Dear colleague,

A heat flux $q_0\cos\omega t$ entering a half-space makes its surface temperature swing with amplitude $q_0/\sqrt{k\rho c\,\omega}$, an eighth of a period behind the flux, and the swing dies out inward over the depth $\delta=\sqrt{2\alpha/\omega}$. The problems below build this result, extend it to a die of finite thickness, and then put your inverter die through it. That last step decides whether the die may be treated as a half-space at all.

**Conventions.** The coordinate $x$ runs into the solid from the heated face at $x=0$. The conductivity $k$, density $\rho$ and specific heat $c$ are constants, $\alpha=k/(\rho c)$ is the diffusivity, and heat flows along $x$ alone. The flux $q$ is positive into the solid. In the half-space, $\theta(x,t)$ is the oscillating part of the temperature. Oscillating quantities are real parts of complex amplitudes times $e^{i\omega t}$ with $\omega>0$, and a positive lag $\varphi$ means a factor $e^{-i\varphi}$. All results are for the periodic state, after the start-up transient has gone.

## Problem 1: Which waves does the solid admit?

Find the form of a temperature oscillation at angular frequency $\omega$ that stays bounded deep in the half-space.

**Solution.** Take a slice between $x$ and $x+dx$. The heat it stores per unit time and area is the difference between what enters and what leaves:

$$\rho c\,\frac{\partial\theta}{\partial t}=-\frac{\partial q}{\partial x},\qquad q=-k\,\frac{\partial\theta}{\partial x}.$$

The second relation is Fourier's law. Together they give the diffusion equation $\partial\theta/\partial t=\alpha\,\partial^2\theta/\partial x^2$. Insert $\theta=\mathrm{Re}\,[\hat\theta(x)e^{i\omega t}]$:

$$\hat\theta''=\sigma^2\hat\theta,\qquad \sigma^2=\frac{i\omega}{\alpha}.$$

Since $\sqrt{i}=(1+i)/\sqrt2$, the root with positive real part is

$$\sigma=(1+i)\sqrt{\frac{\omega}{2\alpha}}=\frac{1+i}{\delta},\qquad \delta=\sqrt{\frac{2\alpha}{\omega}}.$$

The general solution is $\hat\theta=Ae^{-\sigma x}+Be^{\sigma x}$. The second term grows without limit as $x\to\infty$, so $B=0$ and

$$\hat\theta(x)=A\,e^{-x/\delta}e^{-ix/\delta}.$$

One length therefore governs both the decay and the phase. The amplitude $A$ is still free, and the surface flux will fix it.

## Problem 2: How far does the surface swing, and when?

Let the flux at $x=0$ be $q_0\cos\omega t$. Find $A$ and write the temperature as a real function.

**Solution.** The complex flux amplitude at the surface is $q_0$, so

$$-k\hat\theta'(0)=k\sigma A=q_0,\qquad A=\frac{q_0}{k\sigma}.$$

The modulus of $\sigma$ is $\sqrt{\omega/\alpha}$ and its phase is $\pi/4$. With $\alpha=k/(\rho c)$,

$$k\sigma=k\sqrt{\frac{\omega\rho c}{k}}\;e^{i\pi/4}=\sqrt{k\rho c\,\omega}\;e^{i\pi/4}.$$

Hence

$$\boxed{\;\theta(x,t)=\frac{q_0}{\sqrt{k\rho c\,\omega}}\;e^{-x/\delta}\cos\!\left(\omega t-\frac{x}{\delta}-\frac{\pi}{4}\right)\;}$$

At $x=0$ the temperature peaks at $\omega t=\pi/4$, one eighth of a period after the flux. Four times the frequency halves the surface amplitude and leaves the lag in angle unchanged.

## Problem 3: What would a buried sensor read?

Find the wavelength and phase speed of the oscillation. At what depth does the temperature first move opposite to the surface, and how much of the amplitude is left there?

**Solution.** The phase in the boxed formula falls by $x/\delta$ on the way to depth $x$. A full turn takes the wavelength $\lambda=2\pi\delta$. A point of constant phase obeys $\omega\,dt=dx/\delta$, so it moves inward at

$$v=\omega\delta=\sqrt{2\alpha\omega}.$$

Opposite motion needs a phase difference of $\pi$, which is first reached at $x=\pi\delta$. The amplitude there is $e^{-\pi}$ of the surface value, or 4.32 %. At $x=\delta$ it is $e^{-1}$, or 36.8 %.

The flux inside follows from $\hat q=k\sigma\hat\theta$:

$$q(x,t)=q_0\,e^{-x/\delta}\cos\!\left(\omega t-\frac{x}{\delta}\right).$$

At every depth the local temperature lags the local flux by $\pi/4$, just as at the surface.

## Problem 4: Does the heat account balance?

Compute the oscillating heat content per unit area of the half-space and compare it with the heat that has entered. Use the result to explain the surface amplitude.

**Solution.** Integrate the complex amplitude over depth:

$$\rho c\int_0^\infty\hat\theta\,dx=\frac{\rho c\,A}{\sigma}=\frac{\rho c\,q_0}{k\sigma^2}=\frac{q_0}{i\omega}.$$

The content is therefore

$$H(t)=\frac{q_0}{\omega}\sin\omega t,\qquad \frac{dH}{dt}=q_0\cos\omega t.$$

Its rate of change equals the flux at the surface, so the account balances. While the flux is positive, the solid takes up $2q_0/\omega$ per unit area, and it returns the same amount in the other half of the period.

Now divide the amplitude of $H$ by $\rho c$ times the surface amplitude. The quotient is the thickness of a uniformly heated layer with the same two amplitudes:

$$\frac{q_0/\omega}{\rho c\,q_0/\sqrt{k\rho c\,\omega}}=\sqrt{\frac{\alpha}{\omega}}=\frac{\delta}{\sqrt2}.$$

This explains the square root in the surface amplitude. A higher frequency reduces the stored heat as $1/\omega$, but that heat sits in a layer thinner by $1/\sqrt\omega$, and the temperature falls as $1/\sqrt\omega$.

## Problem 5: What changes when the solid is a die?

Replace the half-space by a slab of thickness $L$ whose back face is held at a constant temperature. Let $\theta$ now be the temperature above that of the back face. Find the surface amplitude and lag for the flux $q_0\cos\omega t$. Then find a thickness that makes the half-space amplitude correct to a relative tolerance $\varepsilon$.

**Solution.** The equation $\hat\theta''=\sigma^2\hat\theta$ still holds, but boundedness gives way to the condition $\hat\theta(L)=0$. The solution that also carries the flux $q_0$ at $x=0$ is

$$\hat\theta(x)=\frac{q_0}{k\sigma}\,\frac{\sinh\sigma(L-x)}{\cosh\sigma L},\qquad \hat\theta(0)=\frac{q_0}{k\sigma}\tanh\sigma L.$$

The factor $\tanh\sigma L$ is the whole correction to the half-space. Put $u=L/\delta$, so that $\sigma L=(1+i)u$, and separate real and imaginary parts:

$$\tanh\,(1+i)u=\frac{\sinh2u+i\sin2u}{\cosh2u+\cos2u}.$$

For the modulus, use $\sinh^22u+\sin^22u=\cosh^22u-\cos^22u$ and cancel a common factor. This gives the amplitude $\Theta$ and lag $\varphi$ of the surface:

$$\Theta=\frac{q_0}{\sqrt{k\rho c\,\omega}}\,M(u),\qquad M(u)=\sqrt{\frac{\cosh2u-\cos2u}{\cosh2u+\cos2u}},$$

$$\varphi=\frac{\pi}{4}-\arctan\frac{\sin2u}{\sinh2u}.$$

*Thin slab.* As $u\to0$, $M/u\to\sqrt2$ and the arctangent tends to $\pi/4$. Because $\delta\sqrt{k\rho c\,\omega}=\sqrt2\,k$, the amplitude tends to $q_0L/k$ and the lag to zero. The slab then acts as a plain thermal resistance $L/k$ per unit area.

*Thick slab.* From the definition of the hyperbolic tangent,

$$|\tanh\sigma L-1|=\frac{2}{|e^{2\sigma L}+1|}\le\frac{2}{e^{2u}-1}.$$

The difference $|M-1|$ cannot exceed the left side. It is therefore at most $\varepsilon$ whenever

$$\frac{L}{\delta}\ge u_\varepsilon=\frac12\ln\!\left(1+\frac2\varepsilon\right).$$

This condition is sufficient, and it contains the frequency through $\delta$.

## Problem 6: What flux does the load current make?

Model your die as a switch that carries the load current $I_p\sin\Omega t$ during its whole positive half-cycle and blocks during the negative one. The on-voltage $V$ is constant, there is no other loss, and the heat enters uniformly over the top face of area $S$. Resolve the flux into its frequencies.

**Solution.** During conduction the flux is $q_p\sin\Omega t$ with $q_p=VI_p/S$; otherwise it is zero. With $s=\Omega t$, its mean and its sine coefficient at the load frequency are

$$\frac{q_p}{2\pi}\int_0^\pi\sin s\,ds=\frac{q_p}{\pi},\qquad \frac{q_p}{\pi}\int_0^\pi\sin^2s\,ds=\frac{q_p}{2}.$$

The other sine coefficients vanish, because $\sin s$ and $\sin ns$ are orthogonal on the interval from 0 to $\pi$ for integers $n\ge2$. The cosine coefficient for $n\ge2$ is

$$\frac{q_p}{\pi}\int_0^\pi\sin s\cos ns\,ds=-\frac{q_p}{\pi}\,\frac{1+(-1)^n}{n^2-1}.$$

It vanishes for odd $n$, and for $n=1$ the integral is zero as well. Thus

$$q(t)=\frac{q_p}{\pi}+\frac{q_p}{2}\sin\Omega t-\frac{2q_p}{\pi}\sum_{n=2,4,\dots}\frac{\cos n\Omega t}{n^2-1}.$$

The diffusion equation is linear, so each term drives its own response. For the oscillating terms, $\omega=n\Omega$ goes into the formulas above. The mean needs a separate look. A steady flux demands a straight profile of slope $-q_p/(\pi k)$, which is unbounded in a half-space. In the slab it gives the steady surface rise $q_pL/(\pi k)$ above the back face.

## Problem 7: Is your die a half-space at the load frequency?

The load current has a frequency of 50 Hz and a peak of 100 A. The die is 0.2 mm thick with a top face of 1 cm². Find the surface temperature swing at the load frequency and at twice that frequency, and compare it with the half-space formula.

**Solution.** For silicon I take $k=$ 130 W/(m K), a compiled value (Ioffe Institute). The volumetric heat capacity $\rho c=$ 1.6 J/(cm³ K) and the on-voltage $V=$ 1.2 V are assumed, as is the constant temperature of the back face. The temperatures below therefore belong to this model die.

The diffusivity is $\alpha=$ 81.2 mm²/s and the peak flux is $q_p=$ 120 W/cm². At the load frequency,

$$\delta_1=\sqrt{\frac{2\alpha}{\Omega}},\qquad u_1=\frac{L}{\delta_1},$$

which gives $\delta_1=$ 0.719 mm and $u_1=$ 0.278. The die is thinner than the decay depth, so the wave reaches the back face before it has died out. The slab formulas of Problem 5 are the ones to use:

| Quantity | Load frequency, $n=1$ | Twice the load frequency, $n=2$ |
|---|---|---|
| Flux amplitude (W/cm²) | 60 | 25.5 |
| Decay depth (mm) | 0.719 | 0.509 |
| Half-space amplitude (K) | 2.35 | 0.704 |
| Die amplitude (K) | 0.921 | 0.389 |
| Die lag (degrees) | 2.95 | 5.87 |

At the load frequency the half-space formula overstates the swing by a factor of 2.55. It also puts the temperature peak too late: the die lags by 0.164 ms, while an eighth of a period is 2.50 ms. The plain resistance $L/k$ gives an amplitude of 0.923 K, which agrees with the slab result to within one percent.

With amplitudes $\Theta_n$ and lags $\varphi_n$ from Problem 5, the surface temperature above the back face is

$$\theta(0,t)=\frac{q_pL}{\pi k}+\Theta_1\sin(\Omega t-\varphi_1)-\sum_{n=2,4,\dots}\Theta_n\cos(n\Omega t-\varphi_n).$$

Its steady part is 0.588 K.

You can also turn the question round and ask when the half-space formula does serve this die. For a tolerance of 1 % in amplitude, Problem 5 gives $u_\varepsilon=$ 2.65. Solving $L/\delta=u_\varepsilon$ for the frequency yields

$$f_\varepsilon=\frac{\alpha u_\varepsilon^2}{\pi L^2},$$

or 4550 Hz. From this frequency upward, the half-space amplitude holds within the tolerance. At the load frequency itself, a silicon thickness of $u_\varepsilon\delta_1=$ 1.91 mm would be enough.

The surface amplitude $\Theta$ is plotted against the frequency of the flux, with the flux amplitude held at 60 W/cm², the die thickness at 0.2 mm and the material values as above. The die follows the plain resistance $q_0L/k$ at low frequencies, including the load frequency, and bends over to the half-space line at high ones. By $f_\varepsilon$ the die and half-space curves have merged.

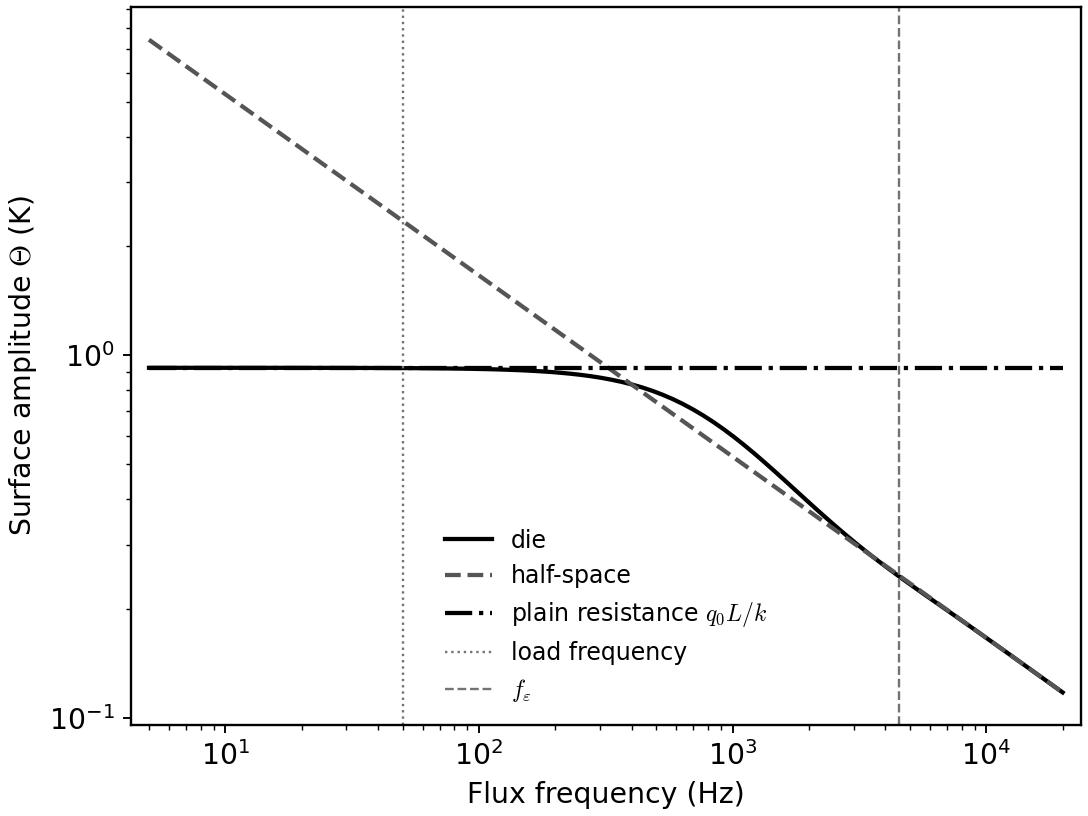

For your die at the load frequency, then, use $q_0L/k$ to estimate the swing across the silicon. Keep $q_0/\sqrt{k\rho c\,\omega}$ for flux components at or above $f_\varepsilon$.